## Appendix: Zero temperature in the Andreev conductance threshold

A coherent channel of normal-state transmission $T$ that ends on a superconducting contact has, at zero temperature and zero field, a zero-bias conductance which differs from its normal value by the factor

$$g_0(T)=\frac{2T}{(2-T)^2}.$$

The condition $g_0>1$ reads $T^2-6T+4<0$. Within $0<T\le 1$ it is met for $T>T_0=3-\sqrt5=$ 0.764. For $T\ll1$ the factor tends to $T/2$: the barrier suppresses the ratio in proportion to $T$, and the conductance itself in proportion to $T^2$.

This appendix drops the assumption of zero temperature. The first correction is quadratic in temperature and positive, so it lowers the threshold.

### Model and conventions

The model is an Al contact on an InAs nanowire with one spin-degenerate channel. Energies $E$ are measured from the chemical potential of the contact, $\theta$ is the temperature of the electrons in wire and contact, and $\Delta$ is the gap at that temperature. We write

$$\varepsilon=\frac{E}{\Delta},\qquad \tau=\frac{k_B\theta}{\Delta},\qquad R=1-T.$$

The premises kept throughout are:

- The pair potential rises as a step at the contact, and $\Delta$ is small against the Fermi energies.
- The normal scattering amplitudes do not depend on energy or spin.
- There is no magnetic field, and the bias tends to zero at fixed $\theta$.

The normal conductance is then $G_N=(2e^2/h)\,T$ at every $\theta$.

### Andreev reflection at finite energy

Let $t$ and $t'$ be the transmission amplitudes of the barrier towards and away from the contact, and $r'$ its reflection amplitude on the contact side. Holes have the complex conjugate amplitudes. For $|\varepsilon|<1$, the ideal interface behind the barrier turns an electron into a hole with amplitude $\alpha e^{-i\phi}$ and a hole into an electron with amplitude $\alpha e^{i\phi}$. Here $\phi$ is the phase of the superconductor and

$$\alpha=\varepsilon-i\sqrt{1-\varepsilon^2}.$$

An incoming electron crosses the barrier and is converted. The hole leaves, or it is reflected, and two further conversions with one electron reflection between them return it to the barrier as a hole. Each such round trip contributes a factor $\alpha^2|r'|^2=\alpha^2R$. The sum over round trips is

$$r_{he}=\alpha e^{-i\phi}\,t\,t'^{*}\sum_{n=0}^{\infty}(R\alpha^2)^n=\frac{\alpha e^{-i\phi}\,t\,t'^{*}}{1-R\alpha^2}.$$

The series converges because $|R\alpha^2|=R<1$. With $|t|^2=|t'|^2=T$ and $\mathrm{Re}\,\alpha^2=2\varepsilon^2-1$, the Andreev reflection probability is

$$A(E)=|r_{he}|^2=\frac{T^2}{(2-T)^2-4(1-T)\varepsilon^2}.$$

It can be written as

$$A(E)=\frac{A(0)}{1-\kappa\varepsilon^2},\qquad A(0)=\frac{T^2}{(2-T)^2},\qquad \kappa=\frac{4(1-T)}{(2-T)^2}=1-\frac{T^2}{(2-T)^2}.$$

For $0<T<1$ one has $0<\kappa<1$, and $A$ grows with $|E|$ up to $A=1$ at the gap edge.

### Where zero temperature enters

Let $B(E)$ be the probability of normal reflection and $f(E)$ the Fermi function. A bias $V$ shifts the electron energies in the wire by $eV$. Incoming electrons have occupation $f(E-eV)$, and incoming holes have occupation $1-f(-E-eV)=f(E+eV)$. The magnitude of the current is

$$I=\frac{2e}{h}\int dE\,\bigl[(1-B)f(E-eV)-A f(E+eV)-(1-A-B)f(E)\bigr].$$

To first order in $V$ this gives

$$G=\frac{2e^2}{h}\int dE\left(-\frac{\partial f}{\partial E}\right)(1-B+A).$$

Below the gap no quasiparticle enters the contact, so $A+B=1$ and the last bracket equals $2A$.

The assumption enters here. At $\theta=0$ the weight $-\partial f/\partial E$ is a delta function at $E=0$, which leaves $G/G_N=2A(0)/T=g_0$. At finite $\theta$ the weight also samples energies at which $A$ exceeds $A(0)$.

### The first correction

Below the gap,

$$\frac{A(E)}{A(0)}=1+\kappa\varepsilon^2+\frac{\kappa^2\varepsilon^4}{1-\kappa\varepsilon^2}.$$

With $x=E/(k_B\theta)$, the thermal weight is $dx/[4\cosh^2(x/2)]$, and its moments are

$$\langle x^2\rangle=\frac{\pi^2}{3},\qquad \langle x^4\rangle=\frac{7\pi^4}{15}.$$

Energies beyond the gap change the average only by terms that carry the factor $e^{-1/\tau}$. First, since $A+B\le1$, the integrand $1-B+A$ lies between 0 and 2, so these energies add at most $4e^{-1/\tau}/T$ to $G/G_N$. Second, extending the average of $1+\kappa\varepsilon^2$ from the gap to all energies adds at most $2e^{-1/\tau}[1+\kappa(1+2\tau+2\tau^2)]$ relative to $g_0$. At fixed $T>0$ both vanish faster than any power of $\tau$. Hence

$$\frac{G}{G_N}=g_0(T)\,\bigl[1+\delta(T)+O(\tau^4)\bigr],\qquad \delta(T)=\frac{4\pi^2}{3}\,\frac{1-T}{(2-T)^2}\left(\frac{k_B\theta}{\Delta}\right)^2.$$

The correction vanishes at $T=1$, where $A=1$ at every energy below the gap.

### Shift of the threshold

At $T_0$ the relation $(2-T_0)^2=2T_0$ gives $\kappa=2(1-T_0)/T_0=(\sqrt5-1)/2$. The logarithmic slope of the zero-temperature factor there is

$$\frac{d\ln g_0}{dT}\bigg|_{T_0}=\frac{2+T_0}{T_0(2-T_0)}=\frac{\sqrt5}{3-\sqrt5}.$$

Setting $\ln g_0+\delta=0$ to first order in $T-T_0$ and $\tau^2$ yields the corrected threshold

$$T_\theta=3-\sqrt5-\frac{\pi^2}{3}\left(2-\frac{4}{\sqrt5}\right)\left(\frac{k_B\theta}{\Delta}\right)^2 .$$

### Size at the operating temperature

The electron temperature is 0.05 K, and the gap of the model contact is an assumed 0.2 meV. Then $k_B\theta=$ 0.00431 meV and $\tau=$ 0.0215.

The table compares $\delta$ with the numerical average of $A(E)/A(0)-1$ over $|E|<\Delta$, which keeps all orders in $\tau$.

| $T$ | $g_0$ | $\delta$ (%) | numerical average (%) |
|---|---|---|---|
| 0.1 | 0.0554 | 0.152 | 0.153 |
| 0.5 | 0.444 | 0.136 | 0.137 |
| 0.764 | 1 | 0.0944 | 0.0947 |
| 0.9 | 1.49 | 0.0505 | 0.0506 |

At the zero-temperature threshold the conductance thus exceeds its normal value, to second order in $\tau$, by 0.0944 %. The remainder of the expansion is bounded there through $1-\kappa\varepsilon^2\ge1-\kappa$. Since $\kappa^2=1-\kappa$ at $T_0$, the bound is $7\pi^4\tau^4/15=$ 9.79 × 10⁻⁶, which is 1.04 % of $\delta$. The two contributions from beyond the gap together stay below 5.91 × 10⁻²⁰.

To leading order in $\tau^2$, the threshold moves by −3.22 × 10⁻⁴, from 0.76393 to 0.76361. For this model, then, finite temperature changes the conductance ratio at $T_0$ by less than one part in a thousand. To leading order, both the correction and the threshold shift scale as $(\theta/\Delta)^2$, so halving the assumed gap at the same temperature would make each four times as large.

The quadratic correction $\delta$ is compared with the numerical average of $A(E)/A(0)-1$ over $|E|<\Delta$ as the electron temperature varies, at $T=T_0$ and with the gap held at 0.2 meV. The two curves nearly coincide at the operating temperature of 0.05 K, and the average rises visibly above $\delta$ towards the upper end of the range.

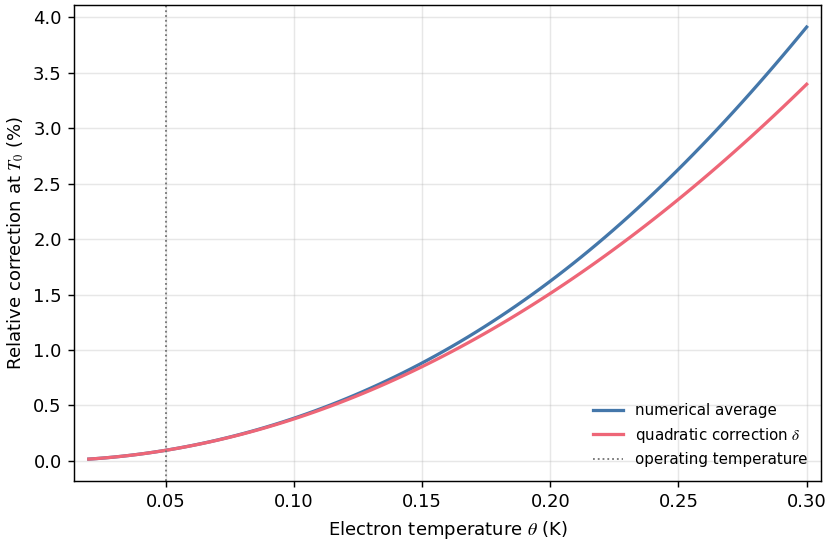

